\section*{Problem: overvoltage at the middle node of a SiC JFET cascode}

A normally-on SiC JFET rated at 650~V and a 25~V silicon MOSFET form a cascode on a bus of $V_\mathrm{bus}=400\,\mathrm{V}$. The JFET source and the MOSFET drain form the middle node M. The JFET gate and the MOSFET source are grounded. The voltages $V_M$ of the middle node and $V_D$ of the JFET drain are measured from ground, so $V_{GS,J}=-V_M$. Each turn-off starts from $V_D=V_M=0$. The MOSFET channel is then off, its gate is held at ground, and the load raises $V_D$ monotonically to $V_\mathrm{bus}$.

Use the following model. All capacitances are constant, and there is no leakage and no lead inductance. The JFET channel is a short circuit for $V_M<|V_T|$ and an open circuit otherwise, with $V_T$ independent of $V_D$. MOSFET avalanche is an ideal clamp at $BV_M=25\,\mathrm{V}$. The device parameters below are assumed values, and the results belong to this model.

\begin{center}
\begin{tabular}{lll}
JFET threshold voltage & $V_T$ & $-8$ V\\
JFET drain--source capacitance & $C_{DS,J}$ & 60 pF\\
JFET gate--source capacitance & $C_{GS,J}$ & 400 pF\\
JFET gate--drain capacitance & $C_{GD,J}$ & 100 pF\\
MOSFET output capacitance & $C_{\mathrm{oss},M}$ & 600 pF
\end{tabular}
\end{center}

\begin{enumerate}
\item[(a)] Derive $V_M$ after the JFET cuts off, and the condition for avoiding avalanche.
\item[(b)] Show that the MOSFET avalanches, and find the drain voltage at which it starts.
\item[(c)] Find the avalanche charge and energy per turn-off, and the mean avalanche power at $f=100\,\mathrm{kHz}$.
\item[(d)] A capacitor $C_x$ is added from M to ground. What value prevents avalanche on the bus? What value limits $V_M$ to $V_\mathrm{lim}=20\,\mathrm{V}$ if the drain overshoots to $V_\mathrm{pk}=480\,\mathrm{V}$ before settling at $V_\mathrm{bus}$? Check the JFET voltages in that case.
\end{enumerate}

\section*{Solution}

\paragraph{(a) Charge conservation.}
While the JFET conducts, $V_M=V_D$. It therefore cuts off at $V_D=V_M=|V_T|$.

Node M couples to the drain through $C_{DS,J}$. Because both gates are grounded, $C_{GS,J}$ and $C_{\mathrm{oss},M}=C_{DS,M}+C_{GD,M}$ lie in parallel from M to ground:
\begin{equation}
C_p=C_{GS,J}+C_{\mathrm{oss},M}.
\end{equation}
The capacitance $C_{GD,J}$ joins the drain to ground without touching M, so it does not enter the relation between $V_M$ and $V_D$. The charge on the plates connected to M is
\begin{equation}
Q_M=C_{DS,J}(V_M-V_D)+C_pV_M .
\label{eq:charge}
\end{equation}
With both channels off and $V_M<BV_M$, no conduction current reaches M, and $Q_M$ keeps its cutoff value $C_p|V_T|$. For a further drain rise $\Delta V=V_D-|V_T|$, this gives
\begin{equation}
(C_{DS,J}+C_p)(V_M-|V_T|)=C_{DS,J}\,\Delta V ,
\end{equation}
and hence
\begin{equation}
\boxed{V_M=|V_T|+\frac{C_{DS,J}\,\Delta V}{C_{DS,J}+C_{GS,J}+C_{\mathrm{oss},M}}}
\label{eq:vm}
\end{equation}
For $\Delta V>0$ we have $V_M>|V_T|$, so the JFET stays cut off, as the derivation requires.

Avoiding avalanche requires $V_M<BV_M$ at the highest drain voltage $V_{D,\max}$. Since $BV_M>|V_T|$, Eq.~\eqref{eq:vm} turns this into
\begin{equation}
C_p>C_{DS,J}\,\frac{V_{D,\max}-BV_M}{BV_M-|V_T|}.
\label{eq:cond}
\end{equation}

\paragraph{(b) Onset of avalanche.}
Here $C_p=1000\,\mathrm{pF}$ and $\Delta V=392\,\mathrm{V}$. Without the clamp, the node would reach
\begin{equation}
V_M=8\,\mathrm{V}+\frac{60\,\mathrm{pF}}{1060\,\mathrm{pF}}\times 392\,\mathrm{V}=30.2\,\mathrm{V}.
\end{equation}
This exceeds $BV_M$, so the MOSFET avalanches. Setting $V_M=BV_M$ in Eq.~\eqref{eq:vm} gives the drain voltage at onset:
\begin{align}
V_1&=|V_T|+\frac{C_{DS,J}+C_p}{C_{DS,J}}\,(BV_M-|V_T|)\nonumber\\
&=8\,\mathrm{V}+\frac{1060\,\mathrm{pF}}{60\,\mathrm{pF}}\times 17\,\mathrm{V}=308.3\,\mathrm{V}.
\end{align}

\paragraph{(c) Avalanche charge and energy.}
During the rise from $V_1$ to $V_\mathrm{bus}$, $V_M$ is fixed at $BV_M$. By Eq.~\eqref{eq:charge}, the avalanche current leaving M is
\begin{equation}
i_\mathrm{av}=-\frac{dQ_M}{dt}=C_{DS,J}\frac{dV_D}{dt}.
\end{equation}
Its time integral depends on the end voltages and not on the shape of the rise:
\begin{equation}
Q_\mathrm{av}=C_{DS,J}(V_\mathrm{bus}-V_1)=60\,\mathrm{pF}\times 91.7\,\mathrm{V}=5.50\,\mathrm{nC}.
\end{equation}
This charge crosses the MOSFET at the constant voltage $BV_M$, so
\begin{align}
E_\mathrm{av}&=BV_M\,Q_\mathrm{av}=25\,\mathrm{V}\times 5.50\,\mathrm{nC}=137.5\,\mathrm{nJ},\\
P_\mathrm{av}&=fE_\mathrm{av}=100\,\mathrm{kHz}\times 137.5\,\mathrm{nJ}=13.75\,\mathrm{mW}.
\end{align}

\paragraph{(d) Added capacitor.}
The capacitor replaces $C_p$ by $C_p+C_x$. With $V_{D,\max}=V_\mathrm{bus}$, Eq.~\eqref{eq:cond} requires
\begin{equation}
C_x>60\,\mathrm{pF}\times\frac{375\,\mathrm{V}}{17\,\mathrm{V}}-1000\,\mathrm{pF}=323.5\,\mathrm{pF}.
\end{equation}
This bound equals $Q_\mathrm{av}/(BV_M-|V_T|)$: between cutoff and $BV_M$, the capacitor takes up the charge that would otherwise pass in avalanche.

For the overshoot, replace $BV_M$ by $V_\mathrm{lim}$ and set $V_{D,\max}=V_\mathrm{pk}$. The smallest sufficient value is
\begin{align}
C_x&=C_{DS,J}\frac{V_\mathrm{pk}-V_\mathrm{lim}}{V_\mathrm{lim}-|V_T|}-C_p\nonumber\\
&=60\,\mathrm{pF}\times\frac{460\,\mathrm{V}}{12\,\mathrm{V}}-1000\,\mathrm{pF}=1300\,\mathrm{pF}.
\end{align}
No charge leaves M in this case, so Eq.~\eqref{eq:vm}, with $C_x$ added to its denominator, also holds as the drain falls back to the bus:
\begin{equation}
V_M=8\,\mathrm{V}+\frac{60\,\mathrm{pF}}{2360\,\mathrm{pF}}\times 392\,\mathrm{V}=18.0\,\mathrm{V}.
\end{equation}
This lies between $|V_T|$ and $BV_M$, so the JFET remains cut off and the MOSFET does not avalanche. At the peak, the JFET blocks $V_\mathrm{pk}-V_\mathrm{lim}=460\,\mathrm{V}$ from drain to source and 480~V from drain to gate. Both are below its 650~V rating.

Compared with the bare cascode, a cascode with added $C_x$ and the same device parameters shows a slower rise of $V_M$ with $V_D$ once the JFET cuts off at 8~V. In the plot, the curve for $C_x=0$ meets the avalanche clamp $BV_M=25\,\mathrm{V}$ already at $V_1=308.3\,\mathrm{V}$, while the curve for $C_x=323.5\,\mathrm{pF}$ meets it exactly at $V_\mathrm{bus}$ and leaves no margin for overshoot. With $C_x=1300\,\mathrm{pF}$, the node stays below the clamp and reaches $V_\mathrm{lim}=20\,\mathrm{V}$ only at the peak $V_\mathrm{pk}=480\,\mathrm{V}$.

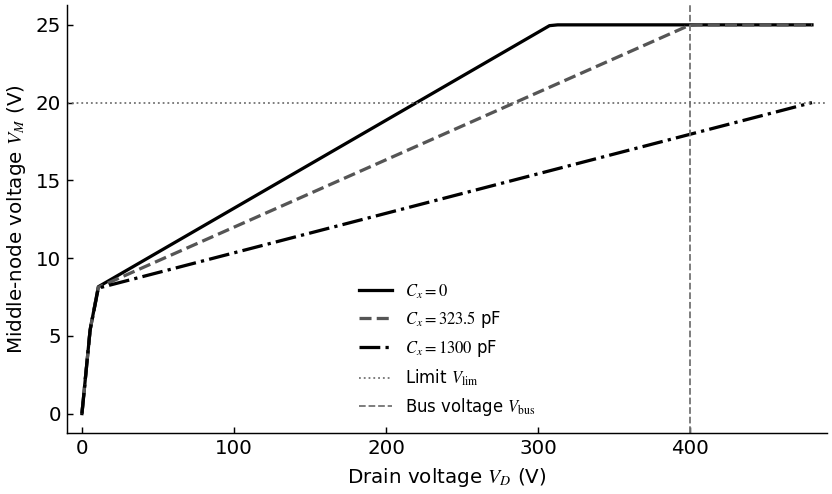

